# Grain-boundary trap density of a polysilicon string channel before and after deuterium annealing

## Problem

The channel of a vertical memory string is an undoped polysilicon tube that conducts by electrons. All word lines are tied together and act as one gate. The string is a model system with these assumed parameters:

| Quantity | Symbol | Assumed value |
|---|---|---|
| Channel length | $L$ | 3000 nm |
| Mean circumference of the tube | $Z$ | 250 nm |
| Film thickness | $t$ | 10 nm |
| Grain length along the channel | $L_g$ | 50 nm |
| Relative permittivity of the film | $\varepsilon/\varepsilon_0$ | 12 |
| Gate capacitance per area | $C_{ox}$ | 2 × 10⁻⁷ F/cm² |

Here $C_{ox}$ is the gate capacitance per unit channel length divided by $Z$, and the cross-section of the film is $Zt$. The overdrive $V_{ov}$ is the gate voltage counted from the point at which the induced charge vanishes, taken separately for each state of the film.

At $T$ = 300 K and a drain voltage $V_D$ = 0.1 V, the exercise supplies these made-up readings before (state 1) and after (state 2) an anneal in deuterium:

| $V_{ov}$ (V) | $I_1$, before (nA) | $I_2$, after (nA) |
|---|---|---|
| 2 | 2.16 | 29.9 |
| 3 | 36.9 | 213 |
| 4 | 166 | 619 |

(a) Derive the linear-region current of a channel limited by its grain-boundary barriers.

(b) Find the number $Q$ of traps per unit boundary area in each state.

(c) Find the barrier heights and depleted lengths, and check that the grains are partly depleted and the response is linear.

(d) Find the overdrive at which each state carries a sense current $I_s$ = 100 nA.

## Result

Under the premises listed below, the current obeys the **Levinson law**

$$
I=K\,V_{ov}\exp\!\left(-\frac{V_0}{V_{ov}}\right),\qquad
V_0=\frac{q^3Q^2t}{8\varepsilon kT\,C_{ox}},\qquad
K=\frac{Z}{L}\,\mu_0C_{ox}V_D. \tag{1}
$$

Here $q$ is the elementary charge, $k$ is Boltzmann's constant, $\varepsilon$ is the absolute permittivity of the film in SI units, and $\mu_0$ is a mobility prefactor independent of $Q$ and $V_{ov}$. A plot of $\ln(I/V_{ov})$ against $1/V_{ov}$ is a straight line of slope $-V_0$, which gives $Q$.

In the model string the anneal lowers $Q$ from 5.00 × 10¹² cm⁻² to 4.00 × 10¹² cm⁻². The overdrive needed for the sense current falls from 3.60 V to 2.53 V.

## Solution

### Premises

1. The channel is a chain of $L/L_g$ equal grains. Their boundaries are planes normal to the current that cut the whole film.
2. The traps are neutral when empty and are all filled. Each boundary therefore carries a sheet charge $-qQ$, independent of the gate and drain voltages.
3. The gate induces $C_{ox}V_{ov}/q$ electrons per area, spread evenly through the thickness. Its action is represented by a fixed, uniform positive charge density $qn$ in the film, with
$$
n=\frac{C_{ox}V_{ov}}{qt}, \tag{2}
$$
and the electrostatics is one-dimensional along the channel coordinate $x$.
4. A zone beside each boundary is emptied of free electrons (depletion approximation). The rest of the grain is neutral, with electron density $n$.
5. Electrons obey Boltzmann statistics in a parabolic band of mass $m$. They cross the barriers by thermionic emission, without scattering or tunnelling.
6. The drain voltage drops across the boundaries, each taking $U=V_DL_g/L$. The current is calculated to first order in $U$, with the same $n$ in every grain.

### (a) Derivation

**Barrier at zero bias.** Place a boundary at $x=0$, with depleted zones of width $w$ on both sides. Neutrality requires $2nw=Q$. The potential $\psi$, taken as zero in the neutral grain, obeys Poisson's equation $\psi''=-qn/\varepsilon$ for $0<|x|<w$, with $\psi=\psi'=0$ at $|x|=w$. Two integrations give the electron energy

$$
-q\psi(x)=\frac{q^2n}{2\varepsilon}\,(w-|x|)^2 .
$$

Its maximum, at the boundary, is the barrier

$$
E_B=\frac{q^2nw^2}{2\varepsilon}=\frac{q^2Q^2}{8\varepsilon n}. \tag{3}
$$

A neutral region remains in each grain provided that $2w=Q/n<L_g$.

**Barrier under bias.** With a drop $U$ across the boundary, the widths become $w_-$ on the source side and $w_+$ on the drain side. The barriers seen from the two sides are $E_\pm=q^2nw_\pm^2/2\varepsilon$. The fixed trap charge requires $w_++w_-=Q/n$, and the applied voltage requires $E_+-E_-=qU$. These two conditions give $w_\pm=w\pm\varepsilon U/(qQ)$, so that for $qU<4E_B$

$$
E_\pm=E_B\left(1\pm\frac{qU}{4E_B}\right)^2
=E_B\pm\frac{qU}{2}+\frac{(qU)^2}{16E_B}. \tag{4}
$$

**Emission current.** An electron passes a barrier $E$ if its velocity toward it exceeds $\sqrt{2E/m}$. The Maxwell distribution gives the flux

$$
n\int_{\sqrt{2E/m}}^{\infty}v\,\sqrt{\frac{m}{2\pi kT}}\;e^{-mv^2/2kT}\,dv
=n\,v_R\,e^{-E/kT},\qquad v_R=\sqrt{\frac{kT}{2\pi m}} .
$$

The net current density is $q$ times the difference between the fluxes over $E_-$ and $E_+$. By (4),

$$
J=2qnv_R\,e^{-E_B/kT}\exp\!\left[-\frac{(qU)^2}{16E_BkT}\right]\sinh\frac{qU}{2kT}. \tag{5}
$$

To first order in $U$ this is

$$
J=\frac{q^2nv_RU}{kT}\,e^{-E_B/kT}. \tag{6}
$$

**Gate dependence.** Put $I=JZt$ and $U=V_DL_g/L$ in (6), and use $qnt=C_{ox}V_{ov}$ from (2):

$$
I=\frac{Z}{L}\,\mu_0C_{ox}V_{ov}V_D\,e^{-E_B/kT},\qquad
\mu_0=\frac{qL_gv_R}{kT}=\frac{qL_g}{\sqrt{2\pi mkT}} .
$$

Inserting (2) into (3) gives

$$
\frac{E_B}{kT}=\frac{q^3Q^2t}{8\varepsilon kT\,C_{ox}V_{ov}}=\frac{V_0}{V_{ov}}, \tag{7}
$$

which proves (1). The gate thus raises the current in two ways: it adds carriers in proportion to $V_{ov}$, and it lowers the barriers in proportion to $1/V_{ov}$.

### (b) Trap densities

Define $y=\ln[(I/V_{ov})/(1\ \mathrm{nA/V})]$. Equation (1) becomes

$$
y=\ln\frac{K}{1\ \mathrm{nA/V}}-\frac{V_0}{V_{ov}} .
$$

The readings give these points:

| $1/V_{ov}$ (V⁻¹) | $y_1$, before | $y_2$, after |
|---|---|---|
| 0.500 | 0.077 | 2.705 |
| 0.333 | 2.510 | 4.263 |
| 0.250 | 3.726 | 5.042 |

The first and last rows fix the slopes:

- Before: $V_{0,1}$ = 3.649 / (0.250 V⁻¹) = 14.6 V.
- After: $V_{0,2}$ = 2.337 / (0.250 V⁻¹) = 9.35 V.

The middle row tests the straight lines. At 3 V they predict 36.9 nA and 213 nA, each within 1 percent of its reading.

Write $V_0=BQ^2$ with $B=q^3t/(8\varepsilon kTC_{ox})$. The factors are $q$ = 1.60 × 10⁻¹⁹ C, $t$ = 1.00 × 10⁻⁶ cm, $\varepsilon$ = 1.06 × 10⁻¹² F/cm, $kT$ = 4.14 × 10⁻²¹ J and $C_{ox}$ = 2 × 10⁻⁷ F/cm². Their units combine as

$$
\frac{\mathrm{C^3\,cm}}{(\mathrm{F/cm})\,\mathrm{J}\,(\mathrm{F/cm^2})}
=\frac{\mathrm{V^2\,C\,cm^4}}{\mathrm{J}}=\mathrm{V\,cm^4},
$$

and $B$ = 5.84 × 10⁻²⁵ V cm⁴. Then $Q=\sqrt{V_0/B}$ gives

- Before: $Q_1$ = **5.00 × 10¹² cm⁻²**.
- After: $Q_2$ = **4.00 × 10¹² cm⁻²**.

The ratio $Q_2/Q_1=\sqrt{V_{0,2}/V_{0,1}}$ = 0.800 corresponds to a reduction of 20 percent. Since $B$ cancels, this ratio does not depend on the values assumed for $t$, $\varepsilon$ and $C_{ox}$, provided that the anneal leaves them unchanged.

The intercepts give $K_1$ = 1590 nA/V and $K_2$ = 1600 nA/V. They agree within 1 percent, as (1) requires when the anneal changes $Q$ at fixed grain length. For the annealed model channel, $\mu_0=K_2L/(ZC_{ox}V_D)$ = 961 cm²/(V s).

The readings of each state fall on a straight line, the law (1), when $I/V_{ov}$ is plotted on a logarithmic axis against $1/V_{ov}$ at $T$ = 300 K and $V_D$ = 0.1 V. The line after the anneal is flatter, because the lower trap density reduces $V_0$ from 14.6 V to 9.35 V. Extrapolated beyond the readings to $1/V_{ov}=0$, the two lines reach nearly the same intercept $K$.

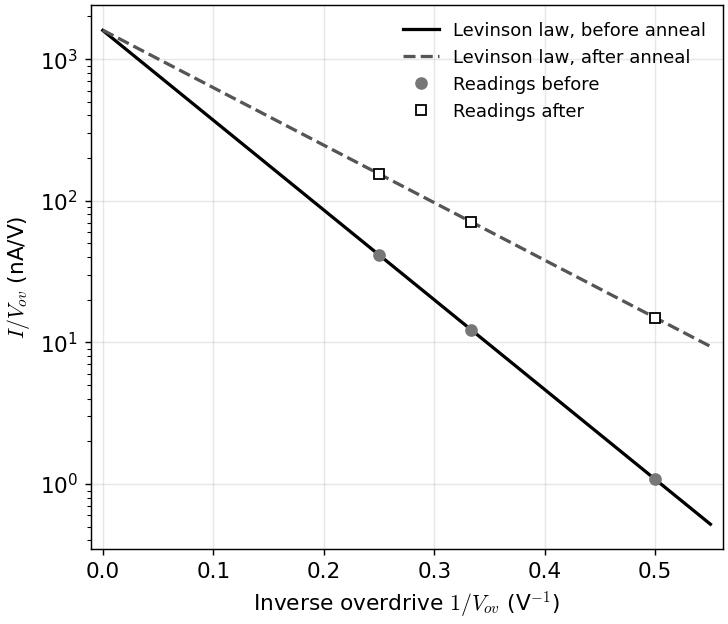

### (c) Barriers and checks

Equations (2) and (7), with $2w=Q/n$, give:

| $V_{ov}$ (V) | $n$ (cm⁻³) | $E_{B,1}$ (meV) | $E_{B,2}$ (meV) | $2w_1$ (nm) | $2w_2$ (nm) |
|---|---|---|---|---|---|
| 2 | 2.50 × 10¹⁸ | 189 | 121 | 20.0 | 16.0 |
| 3 | 3.74 × 10¹⁸ | 126 | 80.6 | 13.3 | 10.7 |
| 4 | 4.99 × 10¹⁸ | 94.3 | 60.4 | 10.0 | 8.01 |

The largest depleted length, 20.0 nm, is less than $L_g$ = 50 nm, so every grain keeps a neutral region. Every barrier exceeds $2kT$, where $kT$ = 25.9 meV.

Each boundary takes $U$ = 1.67 mV, which satisfies $qU<4E_B$. With $u=qU/kT$ = 0.0645, the ratio of the full current (5) to the linear current (6) is

$$
\frac{\sinh(u/2)}{u/2}\,\exp\!\left(-\frac{u^2kT}{16E_B}\right).
$$

This ratio increases with $E_B$. It exceeds unity by 6.2 × 10⁻⁵ for the lowest barrier in the table and by 1.4 × 10⁻⁴ for the highest, so the linear form (6) reproduces (5) at all six readings.

Because $E_B\propto Q^2$, the anneal multiplies each barrier by 0.641. At equal $K$ it multiplies the current by $\exp[(V_{0,1}-V_{0,2})/V_{ov}]$. This gain is 13.8 at 2 V and falls to 3.71 at 4 V.

### (d) Overdrive for the sense current

Set $I=I_s$ in (1) and write $z=V_0/V_{ov}$. The condition becomes $ze^{z}=KV_0/I_s$. The left side increases monotonically for $z>0$, so there is one positive solution, given by the principal branch $W_0$ of the Lambert function:

$$
V_{ov}=\frac{V_0}{W_0(KV_0/I_s)} .
$$

- Before: $K_1V_{0,1}/I_s$ = 233, so $V_{ov}$ = 14.6 V / 4.05 = **3.60 V**.
- After: $K_2V_{0,2}/I_s$ = 150, so $V_{ov}$ = 9.35 V / 3.70 = **2.53 V**.

Both values lie within the range of overdrives checked in (c). The annealed model string delivers the sense current at an overdrive lower by 1.08 V.